BERENDSEN THERMOSTAT: SCALING FACTOR, RELAXATION TIME AND STEADY OFFSET

The Berendsen thermostat multiplies all velocities by a common factor λ once per time step, with a strength set by a coupling time τ. This page derives λ from the power that the thermostat is required to deliver, and then follows that power through the energy balance of the simulated system. The balance gives two results. The mean temperature relaxes with a time τ_eff that depends on the heat capacity as well as on τ, and a steady heating holds the mean temperature above the set point by an amount proportional to τ.

1. Conventions and premises

The system consists of N classical atoms with masses mᵢ and velocities vᵢ in a periodic box of fixed volume. The potential energy U depends on the positions and is unchanged by a common translation of all atoms. The total momentum is zero and there are no other constraints, so the number of degrees of freedom is N_f = 3N − 3. With k the Boltzmann constant, the kinetic energy K, the total energy E and the instantaneous temperature T are defined by

  K = ½ Σ mᵢvᵢ²,   E = K + U,   T = K/(½ N_f k).   (1)

We write C_K = N_f k/2 for the kinetic heat capacity, so that K = C_K T. The set point T₀ ≥ 0 defines the target kinetic energy K₀ = C_K T₀. Energies, powers and heat capacities refer to the whole box, and a power counts as positive when it enters the system.

Premise A (thermostat). One cycle of length Δt consists of a scaling followed by one integration step of Newton's equations. The scaling replaces every vᵢ by λvᵢ, with λ ≥ 0, and leaves the positions unchanged. It is required to deliver the energy QΔt, where the thermostat power is

  Q = (K₀ − K)/τ   (2)

and K is the value just before the scaling. We take K > 0 and 0 < Δt ≤ τ.

Premise B (heating). The integration step changes the total energy by an amount w, which may differ from step to step. The mean of w is PΔt with a constant heating power P ≥ 0, both as an average over many runs and as an average along one long run.

Premise C (bounded energy). The total energy stays bounded as the run is continued.

Premise D (quasi-equilibrium). An overbar denotes an average over runs and over a sliding time window. The window is long compared with the time in which kinetic and potential energy are exchanged, and short compared with the time over which the averages change. The averages Ē and T̄ are taken to lie on the equilibrium energy–temperature curve of the isolated system. The slope of this curve,

  C_V = dĒ/dT̄,   (3)

is the heat capacity at constant volume, and it is taken to be positive and constant over the temperatures visited.

2. The scaling factor

The kinetic energy is quadratic in the velocities, so the scaling turns K into λ²K. The positions do not move, so U keeps its value, and the whole energy delivered is (λ² − 1)K. Premise A equates this to QΔt:

  (λ² − 1)K = (Δt/τ)(K₀ − K).

Divide by K and use K₀/K = T₀/T, in which the factor C_K has cancelled:

  λ² = 1 + (Δt/τ)(T₀/T − 1).   (4)

This is the Berendsen scaling factor. Written as λ² = (1 − Δt/τ) + (Δt/τ)(T₀/T), it is a sum of two non-negative terms when Δt ≤ τ, so λ is real. By (4), λ > 1 for a system colder than the set point and λ < 1 for a hotter one. The total momentum is multiplied by λ and therefore stays zero, which preserves the count N_f.

The temperature just after the scaling is T′ = λ²T. Inserting (4) and subtracting T₀ gives

  T′ − T₀ = (1 − Δt/τ)(T − T₀).   (5)

One scaling thus removes the fraction Δt/τ of the deviation from the set point. For Δt = τ it resets the temperature to T₀.

To obtain the equation of motion for small steps, expand the square root of (4) in Δt at fixed T:

  λ = 1 + γΔt + O(Δt²),   γ = (T₀/T − 1)/(2τ).

The scaling then changes each velocity by γvᵢΔt to first order. Adding the change caused by the force Fᵢ and letting Δt → 0 gives

  dvᵢ/dt = Fᵢ/mᵢ + γvᵢ.   (6)

The last term supplies the power Σ mᵢvᵢ·(γvᵢ) = 2γK = (K₀ − K)/τ, which is (2) again. The factor ½ in γ, which comes from the square root, cancels the factor 2 that comes from differentiating vᵢ².

3. The energy balance

Equation (5) describes the scaling alone. In the integration step that follows, the forces move energy between K and U, so (5) is not a closed equation for the temperature. This exchange cancels in the sum K + U, and we therefore write the balance for E.

Number the cycles n = 1, 2, 3, … and let Eₙ and Tₙ be the values just before the n-th scaling. The scaling adds (Δt/τ)C_K(T₀ − Tₙ) by (2), and the integration step adds wₙ by premise B. Hence

  Eₙ₊₁ − Eₙ = (Δt/τ) C_K (T₀ − Tₙ) + wₙ.   (7)

The right side is linear in Tₙ, although λ itself is a nonlinear function of Tₙ. An average of (7) therefore contains the mean temperature and no higher moment of the temperature fluctuations.

4. The steady offset

Add (7) over the first s cycles and divide by the elapsed time sΔt. On the left all intermediate energies cancel:

  (Eₛ₊₁ − E₁)/(sΔt) = (C_K/τ)(T₀ − ⟨T⟩) + ⟨w⟩/Δt.

Here ⟨T⟩ and ⟨w⟩ are the arithmetic means over these s cycles. Now let s → ∞. The left side tends to zero, because its numerator is bounded by premise C while its denominator grows. The last term tends to P by premise B. Consequently ⟨T⟩ has a limit, which we call T∞, and it obeys

  0 = (C_K/τ)(T₀ − T∞) + P.

Solving for the offset δT = T∞ − T₀ and inserting C_K = N_f k/2 gives

  δT = T∞ − T₀ = Pτ/C_K = 2Pτ/(N_f k).   (8)

The offset is the deviation at which the thermostat removes heat as fast as it is produced. By (2) the thermostat power vanishes at T = T₀, so a mean extraction of P requires a mean temperature above T₀. The ratio C_K/τ plays the part of a thermal conductance between the system and the set point, and (8) is the heating power divided by this conductance.

Equation (8) rests on premises A, B and C. Its derivation used neither the heat capacity C_V nor a small time step. It refers to temperatures recorded just before the scaling. Averaging (5) shows that temperatures recorded just after the scaling have the offset (1 − Δt/τ)δT. For Δt = τ the second record reads T₀ whatever the value of P, so it carries no information on the heating.

At T = T∞ the scaling factor (4) becomes

  λ² = 1 − (Δt/τ) δT/T∞ = 1 − PΔt/(C_K T∞).   (9)

The kinetic energy at this temperature is C_K T∞, so such a scaling removes PΔt, the mean heat of one step.

5. The relaxation time

To follow the approach to T∞, apply the overbar average to (7), divide by Δt, and let Δt/τ → 0 at fixed P. The difference quotient becomes a time derivative:

  dĒ/dt = P + (C_K/τ)(T₀ − T̄).   (10)

This equation has two unknowns, Ē and T̄. Premise D connects them, since (3) and the chain rule give dĒ/dt = C_V dT̄/dt. Therefore

  C_V dT̄/dt = P − (C_K/τ)(T̄ − T₀).   (11)

By (8), P = (C_K/τ)(T∞ − T₀), so the two terms on the right combine into −(C_K/τ)(T̄ − T∞). Division by C_V leaves

  dT̄/dt = −(T̄ − T∞)/τ_eff,

with the relaxation time

  τ_eff = (C_V/C_K) τ = 2C_V τ/(N_f k).   (12)

Separating the variables and integrating from the initial value T̄(0) = T_in gives

  T̄(t) = T∞ + (T_in − T∞) exp(−t/τ_eff),   T∞ = T₀ + 2Pτ/(N_f k).   (13)

Equations (12) and (13) hold under premises A, B and D in the limit Δt/τ → 0. The heating power sets the plateau and is absent from the relaxation time. The heat capacity sets the relaxation time and is absent from the plateau.

The difference between τ and τ_eff can be traced to the potential energy. Since Ē = C_K T̄ + Ū, the heat capacity splits as C_V = C_K + C_U, with C_U = dŪ/dT̄. Equation (12) then reads

  τ_eff = (1 + C_U/C_K) τ.   (14)

Of any small energy added to the system, the fraction C_K/C_V remains kinetic after the exchange, and the fraction C_U/C_V goes into U. The scaling changes the temperature by the amount in (5), and the subsequent motion takes back the fraction C_U/C_V of that change. Thus τ_eff > τ whenever C_U > 0. For free particles U is constant, C_U = 0 and τ_eff = τ.

The total energy delivered confirms (12). For P = 0, equations (2) and (13) give the mean thermostat power (C_K/τ)(T₀ − T_in) exp(−t/τ_eff). Its integral over all positive times is (C_K/τ)(T₀ − T_in)τ_eff = C_V(T₀ − T_in), which by (3) is the energy needed to take the system from T_in to T₀.

Two working formulas follow. First, if the initial distance from the plateau exceeds a tolerance ε, then by (13) this distance has shrunk to ε at the time

  t_ε = τ_eff ln(|T_in − T∞|/ε).   (15)

Second, switching the thermostat off removes the last term of (10) and of (11). The mean energy then rises with slope P and the mean temperature with slope b = P/C_V. For P > 0, the two slopes of one such run determine P and C_V = P/b, and with them τ_eff and δT for a chosen τ. Combining (8) and (12) gives

  δT = b τ_eff.   (16)

The offset equals the temperature rise that the unthermostatted system accumulates in one relaxation time τ_eff.

6. A check without premise D: the harmonic solid

Let U, measured from its minimum, be a quadratic form with N_f normal modes of positive frequency. A mode with mass-weighted coordinate x and angular frequency ω has kinetic energy ½(dx/dt)² and potential energy ½ω²x². For the free motion x = a cos ωt these are ½ω²a² sin²ωt and ½ω²a² cos²ωt, which have equal averages over a period. Summing over the modes gives Ū = K̄, so C_U = C_K and C_V = N_f k. Equation (12) then predicts

  τ_eff = 2τ.   (17)

We can test this prediction on the algorithm itself by choosing T₀ = 0 and Δt < τ, with no added noise. Equation (4) then gives the constant factor λ = √(1 − Δt/τ). The mode velocities are linear combinations of the atomic velocities, so each is multiplied by this same λ, and the modes remain independent.

For one mode define u = (dx/dt)/ω and h = ωΔt, so that its energy is ½ω²(x² + u²). Take the velocity Verlet method as the integration step. It consists of a half kick u → u − hx/2, a drift x → x + hu, and a second half kick with the new x. Applying the scaling u → λu and then these three operations gives the map for one cycle:

  x′ = (1 − h²/2) x + λh u,
  u′ = −h(1 − h²/4) x + λ(1 − h²/2) u.

The determinant of this map is λ[(1 − h²/2)² + h²(1 − h²/4)] = λ, and its trace is (1 + λ)(1 − h²/2). Its two eigenvalues form a complex conjugate pair when the squared trace is less than four times the determinant:

  (1 + λ)²(1 − h²/2)² < 4λ.   (18)

To leading order in Δt, the left side minus the right side is Δt²[1/(4τ²) − 4ω²], so for small steps the condition is ωτ > 1/4. We take (18) to hold for every mode.

The product of the two eigenvalues is the determinant, so each has modulus √λ. In a suitable real basis the map is therefore √λ times a rotation. After n cycles the energy of the mode, being quadratic in x and u, equals λⁿ times a factor that stays between two positive bounds. The same holds for the sum over the modes, because λ is common to them. Writing λⁿ = exp(−nΔt/τ_d) defines the decay time of the energy:

  τ_d = −Δt/ln λ = −2Δt/ln(1 − Δt/τ) = 2τ − Δt + O(Δt²/τ).   (19)

For Δt/τ → 0 this tends to 2τ, in agreement with (17). Each scaling multiplies the kinetic energy by λ², yet the total energy decays by the factor λ per cycle in the long run.

7. The heating power of cutoff noise

To give P a value, we represent the force errors caused by a cutoff with the following noise model. All atoms have the same mass m. In each integration step, every Cartesian component of the force receives a random error of mean zero and variance σ², acting for the time Δt. The errors are independent of one another, of earlier errors and of the state of the system. Their average over the atoms is subtracted in each direction, so that the total momentum stays zero. The rest of the integration step is taken to produce no mean change of energy.

Let f be one component of the error after this subtraction, and p the corresponding momentum component. The impulse fΔt changes the kinetic energy by

  ½[(p + fΔt)² − p²]/m = p f Δt/m + ½ f²Δt²/m.

The first term has mean zero, because f has mean zero and is independent of p. For the second term we need the variance of f. Subtracting the average of N independent errors from one of them leaves that error with weight 1 − 1/N and each of the other N − 1 errors with weight −1/N. The variance is therefore σ²[(1 − 1/N)² + (N − 1)/N²] = σ²(1 − 1/N). Summed over the 3N components, this gives (3N − 3)σ² = N_f σ².

The mean energy gained per step is thus ½ N_f σ²Δt²/m. Dividing by Δt gives the heating power:

  P = ½ N_f σ²Δt/m.   (20)

It does not depend on the temperature, as premise B requires. Inserting it in (8) gives

  δT = σ²Δt τ/(mk).   (21)

The number of degrees of freedom has cancelled, since the heating power and the conductance C_K/τ are both proportional to N_f. At fixed σ, Δt and τ, enlarging the box therefore leaves the offset unchanged.

8. Numerical illustration: a model wiring metal with cutoff noise

Take a model of a copper interconnect metal, with N = 4000 atoms of mass 63.546 amu, so that N_f = 11997. The run starts at T_in = 300 K with the set point T₀ = 400 K, the time step Δt = 2 fs and the coupling time τ = 2 ps. The ratio Δt/τ is 0.001, and we use the small-step results of section 5.

Two parameters are assumed: a heat capacity C_V = 1.1 N_f k and a force noise σ = 0.02 eV/Å. Premises A to D and the noise model of section 7 are taken to hold. The results below rest on these assumptions and are properties of the model.

Heat capacities and relaxation time. The kinetic heat capacity is C_K = 0.517 eV/K, and the total is C_V = 1.14 eV/K. Equation (12) gives τ_eff = 4.40 ps, which is 2.2 times the coupling time.

First scaling. At T = T_in, equation (4) gives λ − 1 = 1.67 × 10⁻⁴. This scaling delivers 51.7 meV and raises the instantaneous temperature by 0.100 K. After the energy has been shared with U, a rise of 0.0455 K remains.

Heating and offset. Equation (20) gives P = 0.729 eV/ps for the box. With the thermostat off, the mean temperature would climb at b = 0.641 K/ps. With the thermostat on, equations (8), (16) and (21) each give δT = 2.82 K, so the plateau lies at T∞ = 402.8 K. At this temperature (9) gives 1 − λ = 3.50 × 10⁻⁶, and each scaling removes 1.46 meV.

Approach to the plateau. The table compares (13) with the curve obtained by leaving out C_U, which has the same plateau and the time constant τ.

  t (ps)  |  T̄ with τ_eff (K)  |  T̄ with τ (K)
  2  |  337.6  |  365.0
  5  |  369.8  |  394.4
  10  |  392.2  |  402.1
  20  |  401.7  |  402.8
  40  |  402.8  |  402.8

For a tolerance ε = 1 K, equation (15) gives the settling time t_ε = 20.4 ps. Using τ in place of τ_eff would give 9.27 ps, a time at which the mean temperature is still 12.5 K below the plateau.

The relaxation law (13) is plotted for this run, with T_in = 300 K, τ = 2 ps and P = 0.729 eV/ps, together with the curve obtained by leaving out C_U. The energy taken up by U stretches the time constant from τ to τ_eff = 4.40 ps but does not move the plateau. Both curves cross the set point T₀ = 400 K and level off δT = 2.82 K above it.

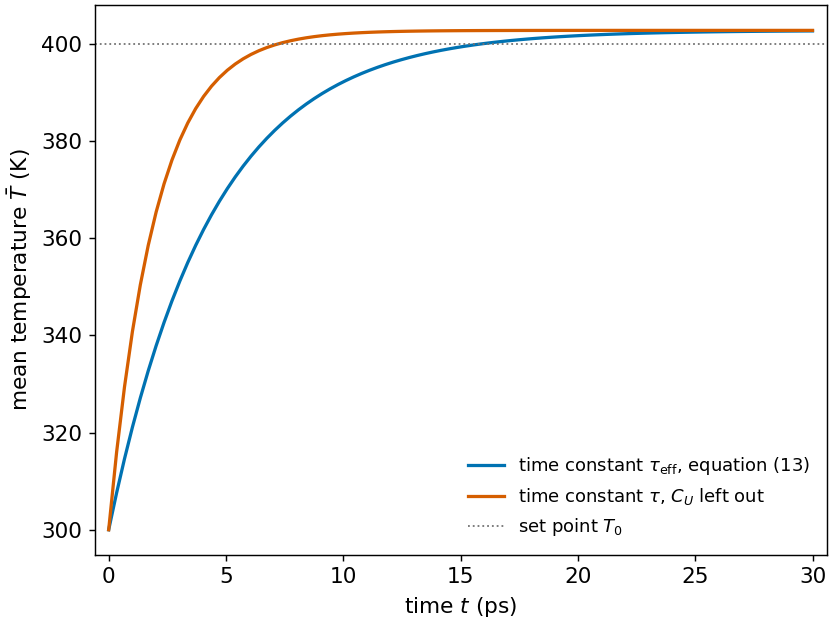

Choice of settings. The offset exceeds the tolerance, and by (13) a longer run does not reduce it. By (8), keeping δT ≤ ε at the same heating power requires τ ≤ C_K ε/P = 0.709 ps. Alternatively, since δT does not depend on T₀, keeping τ = 2 ps and lowering the set point to 397.2 K places the plateau at 400 K.